Appendix A. Gutzwiller factors of the t–J model

A.1 Model, trial state and conventions

The Gutzwiller factors convert expectation values in a state from which doubly occupied sites have been projected out into expectation values in the unprojected state. They follow from four premises. The first three fix the model and the trial state, and the fourth, stated in Section A.2, is the Gutzwiller approximation.

Premise 1 (lattice and filling). A periodic Bravais lattice has N sites with one orbital each. It holds N↑ electrons of spin up and N↓ of spin down, and the number of holes relative to half filling is N_h = N − N↑ − N↓. Each of N↑, N↓ and N_h is at least 1. The densities per site are n↑ = N↑/N, n↓ = N↓/N and n = n↑ + n↓, and the doping is δ = N_h/N = 1 − n. The thermodynamic limit is N → ∞ at fixed δ, with 0 < δ < 1.

Premise 2 (Hamiltonian). Let c†_iσ create an electron of spin σ on site i, and let n_iσ = c†_iσ c_iσ. The operator

P = Π_i (1 − n_i↑ n_i↓)   (A1)

removes every configuration that contains a doubly occupied site, and it satisfies P† = P and P² = P. The t–J model is taken without a density–density term:

H = P [T + J Σ_⟨ij⟩ S_i·S_j] P,   (A2)

T = −t Σ_⟨ij⟩ Σ_σ (c†_iσ c_jσ + c†_jσ c_iσ).   (A3)

Each nearest-neighbour bond ⟨ij⟩ is counted once, t > 0, and J ≥ 0, so that the exchange is antiferromagnetic. Spins are measured in units of ħ, with S_i⁺ = c†_i↑ c_i↓, S_i⁻ = c†_i↓ c_i↑ and S_iᶻ = (n_i↑ − n_i↓)/2.

Premise 3 (homogeneous paramagnetic state). The trial state is |Ψ⟩ = P|Ψ₀⟩, assumed to be nonzero. Here |Ψ₀⟩ is a normalised Slater determinant of plane waves in which both spins occupy the same set of wave vectors. The occupation f_k of each spin is 1 on this set and 0 elsewhere. Hence

n↑ = n↓ = n/2 = (1 − δ)/2,   1 − n↑ = 1 − n↓ = (1 + δ)/2.   (A4)

The two kinds of expectation value are written

⟨O⟩₀ = ⟨Ψ₀|O|Ψ₀⟩,   ⟨O⟩ = ⟨Ψ₀|P O P|Ψ₀⟩ / ⟨Ψ₀|P|Ψ₀⟩.   (A5)

The projector commutes with the lattice translations and with the number of electrons of each spin. Both states are therefore homogeneous, and ⟨n_iσ⟩ = ⟨n_iσ⟩₀ = n/2 on every site. Because P² = P, the trial energy is

E = ⟨T⟩ + J Σ_⟨ij⟩ ⟨S_i·S_j⟩.   (A6)

A.2 Expectation values as sums over configurations

A configuration C specifies which sites carry an up electron and which carry a down electron. Its state |C⟩ is built with the up-spin creation operators to the left of the down-spin ones, each group in a fixed order of the sites. The unprojected state has the expansion

|Ψ₀⟩ = Σ_C A(C) |C⟩,   (A7)

and |Ψ⟩ is the same sum restricted to configurations without double occupancy.

Write B(a, b) = a!/[b!(a − b)!] for the binomial coefficient. Without projection the two spin species are placed independently. With projection the sites are divided into three classes: up, down and empty. The numbers of configurations in the two cases are

M⁰ = B(N, N↑) B(N, N↓),   M = N!/(N↑! N↓! N_h!).   (A8)

Let w⁰ be the arithmetic mean of |A(C)|² over all M⁰ configurations, and w its mean over the M configurations that survive projection. By these definitions

⟨Ψ₀|Ψ₀⟩ = M⁰ w⁰,   ⟨Ψ₀|P|Ψ₀⟩ = M w.   (A9)

Now let O be either a hop c†_iσ c_jσ or a spin flip S_i⁺ S_j⁻, with i ≠ j. Such an operator either annihilates a configuration C or turns it into a single other configuration C′, with a fermionic sign. In the second case C contributes to the expectation value the term

A*(C′) ⟨C′|O|C⟩ A(C),   (A10)

which includes that sign. Let M_O⁰ be the number of configurations that O does not annihilate, and let a_O⁰ be the mean of the terms (A10) over them. In P O P the right-hand projector requires C to be free of double occupancy, and the left-hand projector requires the same of C′. Let M_O be the number of terms that meet both requirements, and let a_O be their mean. Dividing each sum by its norm (A9) gives

⟨O⟩₀ = p_O⁰ a_O⁰/w⁰,   p_O⁰ = M_O⁰/M⁰,   (A11)

⟨O⟩ = p_O a_O/w,   p_O = M_O/M.   (A12)

These two equations are rearrangements of the sums and involve no approximation. The numbers p_O⁰ and p_O are the probabilities that a configuration drawn with equal weight from the unprojected or the projected set permits the process O. All dependence on the amplitudes A(C) resides in the ratios a_O⁰/w⁰ and a_O/w.

Premise 4 (Gutzwiller approximation). For hops and spin flips between any two distinct sites, the mean term measured in units of the mean configuration weight is unchanged by projection:

a_O/w = a_O⁰/w⁰.   (A13)

A sufficient condition for (A13) is that |A(C)|² is the same for all configurations and that the term (A10) is independent of the positions of the electrons that take no part in the process. For a general determinant, (A13) is an assumption.

Inserting (A13) into (A12) and comparing with (A11) yields

⟨O⟩ = g_O ⟨O⟩₀,   g_O = p_O/p_O⁰.   (A14)

The Gutzwiller factor g_O is thus a ratio of projected to unprojected probabilities. It depends on the particle numbers and on the kind of process, and it is independent of which plane waves are occupied. Its evaluation is a counting problem.

A.3 The hopping factor

Take O = c†_i↑ c_j↑. Without projection the hop requires an up electron on j and no up electron on i. The other N↑ − 1 up electrons are distributed over the remaining N − 2 sites, while the down electrons may occupy any of the N sites. Therefore

M_t⁰ = B(N − 2, N↑ − 1) B(N, N↓).   (A15)

On division by M⁰ the down-spin factor cancels, and the remaining factorials give

p_t⁰ = N↑ (N − N↑)/[N(N − 1)].   (A16)

With projection there are two further conditions. Site j carries no down electron, since otherwise it would be doubly occupied before the hop. Site i carries no down electron, since otherwise it would be doubly occupied after the hop. Thus j holds a single up electron and i is empty. The other N − 2 sites contain N↑ − 1 up electrons, N↓ down electrons and N_h − 1 holes, so that

M_t = (N − 2)!/[(N↑ − 1)! N↓! (N_h − 1)!],   (A17)

p_t = M_t/M = N↑ N_h/[N(N − 1)].   (A18)

In the thermodynamic limit p_t⁰ → n↑(1 − n↑) and p_t → n↑δ. The factor n↑ is the probability of finding the electron that hops. The second factor is the probability that the target site can accept it: 1 − n↑ under the Pauli principle alone, and δ when double occupancy is also forbidden. The ratio of (A18) to (A16) is, for any N,

g_t = N_h/(N − N↑) = δ/(1 − n↑).   (A19)

For a down electron n↑ is replaced by n↓, and interchanging i and j leaves the counts unchanged. By (A4), every term of T therefore carries the same factor,

g_t = 2δ/(1 + δ),   ⟨T⟩ = g_t ⟨T⟩₀.   (A20)

A.4 The exchange factor

Take O = S_i⁺ S_j⁻. For i ≠ j, anticommuting the fermion operators gives

S_i⁺ S_j⁻ = c†_i↑ c_i↓ c†_j↓ c_j↑ = −(c†_i↑ c_j↑)(c†_j↓ c_i↓).   (A21)

An up electron moves from j to i while a down electron moves from i to j. Even without projection, the process requires that i hold a down electron and no up electron, and that j hold an up electron and no down electron. The remaining electrons of each spin are placed independently on the other N − 2 sites:

M_s⁰ = B(N − 2, N↑ − 1) B(N − 2, N↓ − 1).   (A22)

Each spin species supplies a factor of the form (A16), so

p_s⁰ = N↑ (N − N↑) N↓ (N − N↓)/[N(N − 1)]².   (A23)

Sites i and j are singly occupied both before and after the flip. Projection therefore adds no condition on these two sites, and it restricts the other N − 2 sites to N↑ − 1 up electrons, N↓ − 1 down electrons and N_h holes:

M_s = (N − 2)!/[(N↑ − 1)! (N↓ − 1)! N_h!],   (A24)

p_s = M_s/M = N↑ N↓/[N(N − 1)].   (A25)

The ratio of (A25) to (A23) is

g_s = N(N − 1)/[(N − N↑)(N − N↓)] = (1 − 1/N)/[(1 − n↑)(1 − n↓)].   (A26)

In the thermodynamic limit p_s → n↑n↓ and p_s⁰ → n↑n↓(1 − n↑)(1 − n↓). With (A4) the factor becomes

g_s = 4/(1 + δ)².   (A27)

This result can be expressed through the probability that a site carries a spin. In the unprojected state the two species are independent, and a site is singly occupied with probability n↑(1 − n↓) + n↓(1 − n↑) = n(1 + δ)/2. In the projected state every electron is alone on its site, and the probability is n. Projection raises it by the factor 2/(1 + δ), and (A27) contains this factor once for each end of the bond.

The longitudinal product S_iᶻ S_jᶻ is diagonal in the configurations and is not covered by Premise 4. It is fixed by spin-rotation symmetry. The total raising operator Σ_k c†_k↑ c_k↓ annihilates |Ψ₀⟩, because every wave vector occupied by a down electron is also occupied by an up electron. The total Sᶻ is zero as well, so |Ψ₀⟩ is a singlet. Each factor of P is invariant under spin rotations, because the doubly occupied state of a site is itself a singlet. Hence P commutes with the total spin, and |Ψ⟩ is a singlet too.

In a singlet the tensor formed by the expectation values of products of a component of S_i with a component of S_j is rotationally invariant. Its off-diagonal elements vanish, and its three diagonal elements each equal one third of the expectation value of S_i·S_j. The operator S_i⁺ S_j⁻ contains the xx and yy elements, so

⟨S_i·S_j⟩ = (3/2)⟨S_i⁺ S_j⁻⟩,   ⟨S_i·S_j⟩₀ = (3/2)⟨S_i⁺ S_j⁻⟩₀.   (A28)

The factor found for the spin flip consequently applies to the whole scalar product:

⟨S_i·S_j⟩ = g_s ⟨S_i·S_j⟩₀.   (A29)

A.5 The effective Hamiltonian

Substituting (A20) and (A29) into (A6) gives E = ⟨H_eff⟩₀, with

H_eff = g_t T + g_s J Σ_⟨ij⟩ S_i·S_j,
g_t = 2δ/(1 + δ),   g_s = 4/(1 + δ)².   (A30)

This is the result, valid under Premises 1 to 4 in the thermodynamic limit. It is a statement about expectation values: the energy of H in the projected state equals the energy of H_eff in the unprojected state. No projector appears in H_eff, because the counts (A15) and (A22) were made for the unconstrained operators. At fixed δ the two factors are constants, so the energy can be varied over the determinants of Premise 3 by working with H_eff alone.

The derivatives dg_t/dδ = 2/(1 + δ)² and dg_s/dδ = −8/(1 + δ)³ show that g_t rises and g_s falls with doping. For δ → 1 both tend to 1. For δ → 0 they tend to g_t = 0 and g_s = 4. The vanishing of g_t agrees with (A2): at half filling every hop out of a singly occupied configuration creates a doubly occupied site, so P T P gives zero. Between the limits 0 < g_t < 1 < g_s < 4, and the ratio of the two couplings in H_eff is

g_s J/(g_t t) = 2J/[δ(1 + δ) t].   (A31)

The finite-N factors can be checked on a state for which Premise 4 holds without approximation. Put one up and one down electron into the plane wave k = 0 on N ≥ 3 sites. All N² configurations have amplitude 1/N, and N(N − 1) of them survive projection. A given up-spin hop has N terms before projection and N − 2 after it, each equal to 1/N². Its expectation value changes from 1/N to (N − 2)/[N(N − 1)]. A given spin flip has one term, −1/N², in both cases, and its expectation value changes from −1/N² to −1/[N(N − 1)]. The two ratios are (N − 2)/(N − 1) and N/(N − 1), which are (A19) and (A26) at N↑ = N↓ = 1.

A.6 Momentum distribution

The count leading to (A20) does not involve the distance between the two sites. It therefore determines the projected momentum distribution per spin,

n(k) = (1/N) Σ_i Σ_j exp[ik·(r_i − r_j)] ⟨c†_iσ c_jσ⟩,   (A32)

where r_i is the position of site i. The terms with i = j add up to n/2 in both states. The terms with i ≠ j add up to f_k − n/2 in the unprojected state, and projection multiplies each of them by g_t. Hence

n(k) = n/2 + g_t (f_k − n/2).   (A33)

This equals (1 + δ)/2 where f_k = 1 and (1 − δ)²/[2(1 + δ)] where f_k = 0. Its average over the Brillouin zone is n/2, so the particle number is conserved. The jump at the Fermi surface is Z = g_t, which closes as 2δ when half filling is approached.

A.7 Energy and dispersion on the square lattice

Define the unprojected bond amplitude per spin,

χ_ij = ⟨c†_iσ c_jσ⟩₀ = (1/N) Σ_k f_k exp[ik·(r_j − r_i)].   (A34)

The determinant is a product of an up-spin and a down-spin part, so the expectation value of (A21) factorises into −χ_ij χ_ji = −|χ_ij|². Equation (A28) then gives

⟨S_i·S_j⟩₀ = −(3/2)|χ_ij|².   (A35)

Take a square lattice of unit spacing and an occupied set that is symmetric under k → −k. The amplitudes on the two kinds of bond are then real: χ_x = (1/N) Σ_k f_k cos k_x, and likewise χ_y. Two spins and two hopping directions give a bond along x the unprojected hopping energy −4tχ_x. With one bond of each kind per site,

E/N = −4 g_t t (χ_x + χ_y) − (3/2) g_s J (χ_x² + χ_y²).   (A36)

For an occupied set with the full symmetry of the square, χ_x = χ_y = χ and

E/N = −8 g_t t χ − 3 g_s J χ².   (A37)

Now change the occupations by Δf_k, equally for both spins and for ±k, at fixed electron number. The Gutzwiller factors stay fixed, while χ_x changes by (1/N) Σ_k Δf_k cos k_x and χ_y by the corresponding sum. To first order (A36) changes by ΔE = 2 Σ_k ε_k Δf_k, where the 2 counts the spins and, up to an additive constant,

ε_k = −2 t_eff (cos k_x + cos k_y),   t_eff = g_t t + (3/4) g_s J χ.   (A38)

Choose as occupied set the Fermi sea cos k_x + cos k_y > u, with 0 < u < 2. On this set the sum of the cosines is positive, so χ > 0 and t_eff > 0. The occupied states are then the lowest levels of (A38), and the choice is self-consistent.

By symmetry the Brillouin zone, of area 4π², consists of eight copies of the wedge 0 ≤ k_x ≤ k_y ≤ π. In this wedge the Fermi line is k_y = Y(k_x), with Y(k) = arccos(u − cos k), and it meets the diagonal at k_d = arccos(u/2). Integrating 1 and (cos k_x + cos k_y)/2 over k_y from k_x to Y(k_x) gives, in the thermodynamic limit,

(1 − δ)/2 = (2/π²) ∫ [Y(k) − k] dk,   (A39)

χ = (1/π²) ∫ [(Y(k) − k) cos k + sin Y(k) − sin k] dk,   (A40)

with both integrals running from 0 to k_d. The first equation fixes u, and the second then gives χ.

At u = 0 one has Y(k) = π − k and k_d = π/2, for which the integrals give δ = 0 and χ = 2/π². As δ → 0, therefore, t_eff tends to 6J/π². Define the mass enhancement m*/m as the ratio of the Fermi velocity of T to that of (A38), so that m*/m = t/t_eff. For J = 0 it equals 1/g_t = 1/Z and diverges as the jump closes, which is the Brinkman–Rice behaviour of this state. For J > 0 the jump still closes, but m*/m tends to the finite value π²t/(6J).

A.8 Numerical illustration

Consider a model of one layer of La₂₋ₓSrₓCuO₄ at x = 0.15. It is assumed to be a square lattice described by (A2), with doping δ = x and with the assumed parameters t = 0.4 eV and J = 0.13 eV. All the following values are those of this model in the projected Fermi sea, under Premise 4.

The density per spin is n↑ = n↓ = 0.425. In the thermodynamic limit the probabilities for a hop are p_t = 0.0638 and p_t⁰ = 0.244, and those for a spin flip are p_s = 0.181 and p_s⁰ = 0.0597. Their ratios are

g_t = 0.261,   g_s = 3.02.

The couplings in H_eff are g_t t = 104 meV and g_s J = 393 meV. Projection thus changes the ratio of exchange to hopping from J/t = 0.325 to 3.77, in accordance with (A31). The momentum distribution (A33) drops at the Fermi surface from 0.575 to 0.314, a jump of Z = 0.261.

The couplings g_t t and g_s J of (A30) are plotted against doping at fixed t = 0.4 eV and J = 0.13 eV, with the present value δ = 0.15 marked. Towards half filling the hopping vanishes while the exchange rises to 4J = 520 meV, and for δ → 1 both return to their bare values. The curves cross where the ratio (A31) equals 1, at δ = 0.45, and at any lower doping the exchange is the larger coupling.

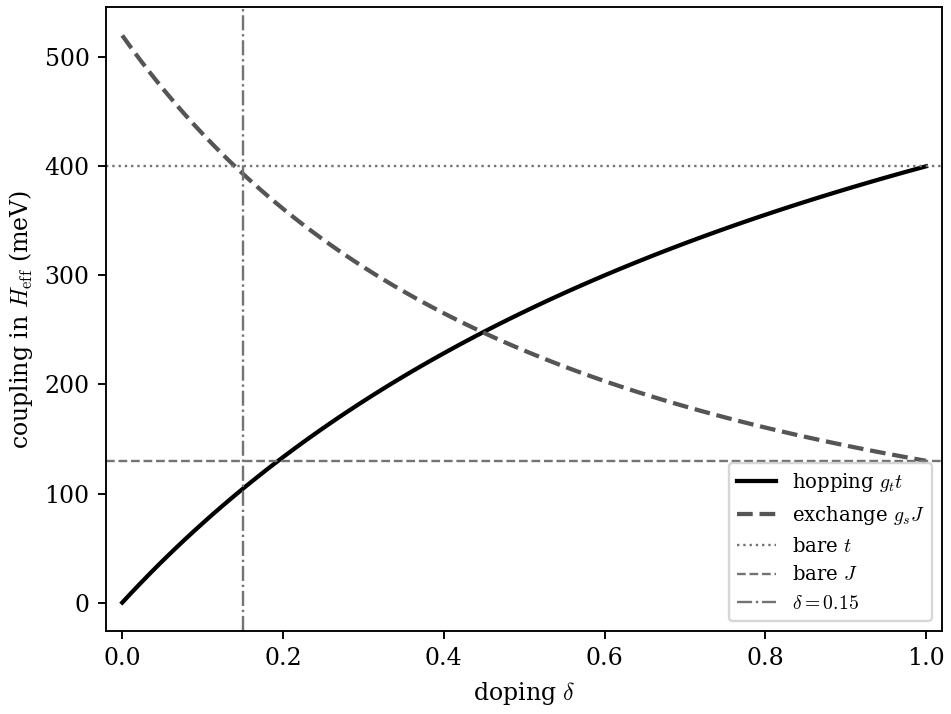

Solving (A39) gives u = 0.148, and (A40) then gives χ = 0.200. The nearest-neighbour spin correlation is −0.0601 before projection, by (A35), and −0.182 after it, by (A29). In (A37) the hopping term contributes −167 meV per site and the exchange term −47.2 meV per site, for a total of E/N = −214 meV. The hopping term is the larger in magnitude, although g_s J exceeds g_t t.

In the dispersion (A38) the exchange adds (3/4) g_s J χ = 59.0 meV to g_t t, giving t_eff = 163 meV. The bandwidth of the model is reduced from 8t = 3.20 eV to 8t_eff = 1.31 eV, and its mass enhancement is m*/m = 2.45, smaller than the value 1/g_t = 3.83 that it has at the same doping for J = 0.